# Bond breaking with second-order hydrogen repassivation

I want the density of broken Si–H bonds at a stressed oxide interface when the released hydrogen stays there and can passivate the bonds again. I then ask what a smaller breaking rate does at a deuterated interface, where deuterium takes the place of hydrogen in every step.

## Premises

Let $N_0$ be the density of bonds per unit area, $N(t)$ the density of broken bonds, and $M(t)$ the density of mobile hydrogen atoms at the interface. I assume the following.

1. At $t=0$ all bonds are intact and there is no mobile hydrogen, so $N(0)=M(0)=0$.
2. The stress is constant, and each intact bond breaks with the constant rate $k>0$. Each break releases one atom.
3. A mobile atom repassivates a broken bond in a bimolecular step of rate $gNM$ per unit area, with constant $g>0$. Each such step consumes one atom.
4. Hydrogen has no other source or sink, and the densities are uniform over the interface.

With $N$ and $M$ per area, $k$ has the unit 1/s and $g$ the unit cm²/s.

## The rate equation

Every break raises both $N$ and $M$ by one, and every repassivation lowers both by one. Hence $N-M$ is constant. It is zero at the start, so $M=N$ at all times. The repassivation rate becomes $gN^2$, and the balance of broken bonds is

$$\frac{dN}{dt}=k(N_0-N)-gN^2,\qquad N(0)=0. \tag{1}$$

## Factorising the right-hand side

The right-hand side of (1) vanishes where $gN^2+kN-kN_0=0$. I define

$$D=\sqrt{k^2+4kgN_0},\qquad a=\frac{D-k}{2g},\qquad b=\frac{D+k}{2g}. \tag{2}$$

The roots are $N=a$ and $N=-b$. Since $D>k$, both $a$ and $b$ are positive. The coefficient of $N^2$ is $-g$, so

$$\frac{dN}{dt}=g\,(a-N)(b+N). \tag{3}$$

The constant $N=a$ solves (3). The right-hand side is a polynomial in $N$, so solutions are unique, and the one that starts at zero cannot touch $a$ at a finite time. It therefore stays below $a$. There the right-hand side is positive, so $N$ rises steadily and $0\le N<a$. I can divide by both factors.

## Integration

Partial fractions give

$$\frac{1}{(a-N)(b+N)}=\frac{1}{a+b}\left(\frac{1}{a-N}+\frac{1}{b+N}\right),\qquad a+b=\frac{D}{g}.$$

I separate the variables in (3) and integrate from $N=0$ at $t=0$:

$$gt=\frac{g}{D}\left[-\ln\frac{a-N}{a}+\ln\frac{b+N}{b}\right].$$

Multiplying by $D/g$ and exponentiating,

$$\frac{1+N/b}{1-N/a}=e^{Dt}. \tag{4}$$

This is linear in $N$ once the denominator is cleared:

$$N=\frac{e^{Dt}-1}{e^{Dt}/a+1/b}. \tag{5}$$

To simplify the reciprocals I use $(D-k)(D+k)=D^2-k^2=4kgN_0$, which gives

$$\frac1a=\frac{2g}{D-k}=\frac{D+k}{2kN_0},\qquad \frac1b=\frac{2g}{D+k}=\frac{D-k}{2kN_0}.$$

Now I multiply the numerator and denominator of (5) by $e^{-Dt/2}$. The numerator becomes $2\sinh(Dt/2)$. The denominator becomes

$$\frac{(D+k)e^{Dt/2}+(D-k)e^{-Dt/2}}{2kN_0}
=\frac{D\cosh(Dt/2)+k\sinh(Dt/2)}{kN_0}.$$

Dividing through by $\sinh(Dt/2)$ for $t>0$, I get the result:

$$\boxed{N(t)=\frac{2kN_0}{k+D\coth(Dt/2)}},\qquad D=\sqrt{k^2+4kgN_0}. \tag{6}$$

At $t=0$ the formula is read as its limit, which is zero because $\coth(Dt/2)\to\infty$.

## Limits

**No repassivation.** For $g\to0$, $D\to k$ and (6) becomes

$$N=\frac{2N_0}{1+\coth(kt/2)}=N_0\left(1-e^{-kt}\right),$$

which is first-order bond breaking.

**Early times.** I differentiate (1) repeatedly and set $N(0)=0$:

$$N'(0)=kN_0,\qquad N''(0)=-k^2N_0,\qquad N'''(0)=k^3N_0-2gk^2N_0^2.$$

The damage starts as $N\simeq kN_0t$, and $g$ first enters in the term of order $t^3$.

**Late times.** As $t\to\infty$, $\coth(Dt/2)\to1$, so

$$N_\infty=a=\frac{2kN_0}{k+D}<N_0. \tag{7}$$

The inequality follows from $D>k$. At this plateau breaking and repassivation balance, with intact bonds left over. From (4), $a-N=a(1+N/b)e^{-Dt}$, and therefore at late times

$$N_\infty-N\simeq\frac{2D}{D+k}\,N_\infty\,e^{-Dt}.$$

The final approach has the time constant $1/D$.

## Time to a damage criterion

Let failure be declared at $N=N_c$, with $0<N_c<N_\infty$. Solving (6) for the hyperbolic function gives

$$\tanh\frac{Dt_c}{2}=\frac{DN_c}{k(2N_0-N_c)},$$

and hence

$$t_c=\frac{2}{D}\,\operatorname{artanh}\frac{DN_c}{k(2N_0-N_c)}. \tag{8}$$

The argument is below one exactly when $N_c(D+k)<2kN_0$, that is, when $N_c<N_\infty$. If $N_c\ge N_\infty$, the criterion is not reached at any finite time.

## What a reduced $k$ does

I compare a hydrogen interface of breaking rate $k_h$ with a deuterated one of rate $k_d=k_h/q$, where $q>1$. I keep $N_0$ and $g$ the same for both, so that the comparison isolates the change in $k$.

**Initial slope.** It is $kN_0$, so it falls by the factor $q$.

**Plateau.** Equation (7) can be written

$$N_\infty=\frac{2N_0}{1+\sqrt{1+4gN_0/k}},$$

which increases with $k$. Thus $N_{\infty,h}>N_{\infty,d}$. The balance $gN_\infty^2=k(N_0-N_\infty)$, taken for both interfaces and divided, yields

$$\left(\frac{N_{\infty,h}}{N_{\infty,d}}\right)^2=q\,\frac{N_0-N_{\infty,h}}{N_0-N_{\infty,d}}<q. \tag{9}$$

The plateau falls by a factor between $1$ and $\sqrt q$, less than the initial slope does. The reason is that fewer broken bonds also mean less mobile hydrogen, and repassivation weakens as the square of $N$.

**Lifetime.** For a criterion below both plateaus, separation of (1) gives

$$t_{c,d}=\int_0^{N_c}\frac{dN}{(k_h/q)(N_0-N)-gN^2}
=q\int_0^{N_c}\frac{dN}{k_h(N_0-N)-qgN^2}>q\,t_{c,h}. \tag{10}$$

The last step holds because $qg>g$ makes the positive denominator smaller than in the integral for $t_{c,h}$. The lifetime grows by more than the factor $q$.

## Numerical illustration: a deuterated model interface

I take a model transistor interface with these assumed parameters: $N_0=$ 5 × 10¹² cm⁻², $k_h=$ 10⁻⁵ s⁻¹, $g=$ 10⁻¹⁶ cm²/s for both isotopes, and a reduction factor $q=$ 10. The deuterated interface then has $k_d=$ 1.00 × 10⁻⁶ s⁻¹. The stress lasts 10⁴ s, and the failure criterion is $N_c=$ 10¹¹ cm⁻².

Equation (2) gives $D$, (6) the damage after the stress, (7) the plateau and (8) the lifetime:

| Quantity | Hydrogen | Deuterium |
|---|---|---|
| $D$ (s⁻¹) | 1.42 × 10⁻⁴ | 4.47 × 10⁻⁵ |
| $N$ after the stress (cm⁻²) | 4.12 × 10¹¹ | 4.89 × 10¹⁰ |
| $N_\infty$ (cm⁻²) | 6.59 × 10¹¹ | 2.19 × 10¹¹ |
| $N_\infty/N_0$ | 0.132 | 0.0437 |
| $t_c$ (s) | 2030 | 2.18 × 10⁴ |

The criterion lies below both plateaus, so both lifetimes are finite. After the stress, the deuterated interface carries less damage by a factor of 8.43. At the plateau the factor is 3.01, below $\sqrt q=$ 3.16 as (9) requires. The lifetime is longer by a factor of 10.7, above $q$ as (10) requires. These values belong to the model with its assumed parameters.

The hydrogen interface, with $k_h=$ 10⁻⁵ s⁻¹, is compared with the deuterated one, with $k_d=$ 1.00 × 10⁻⁶ s⁻¹, by plotting $N(t)$ from (6) on logarithmic axes for $N_0=$ 5 × 10¹² cm⁻² and $g=$ 10⁻¹⁶ cm²/s. The two curves start a factor of about $q$ apart and draw closer as they level off at their plateaus. The deuterated curve crosses the criterion $N_c=$ 10¹¹ cm⁻² later, where it is already bending towards its plateau.

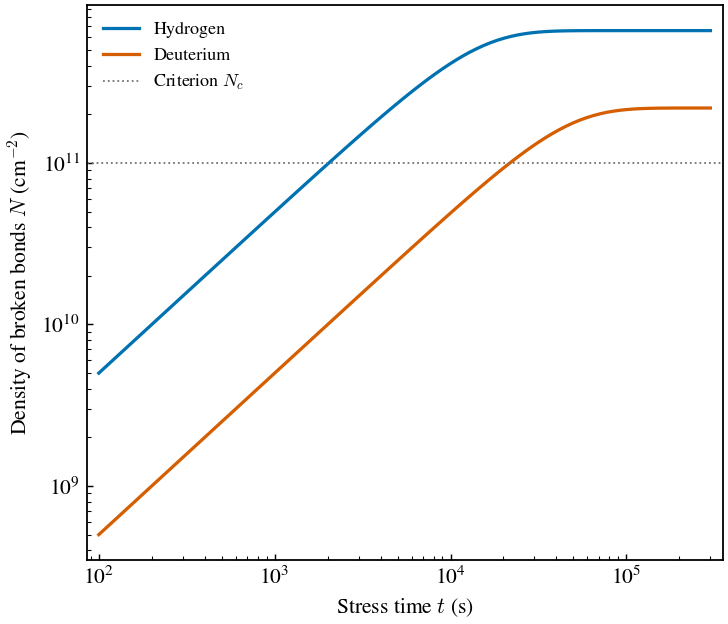

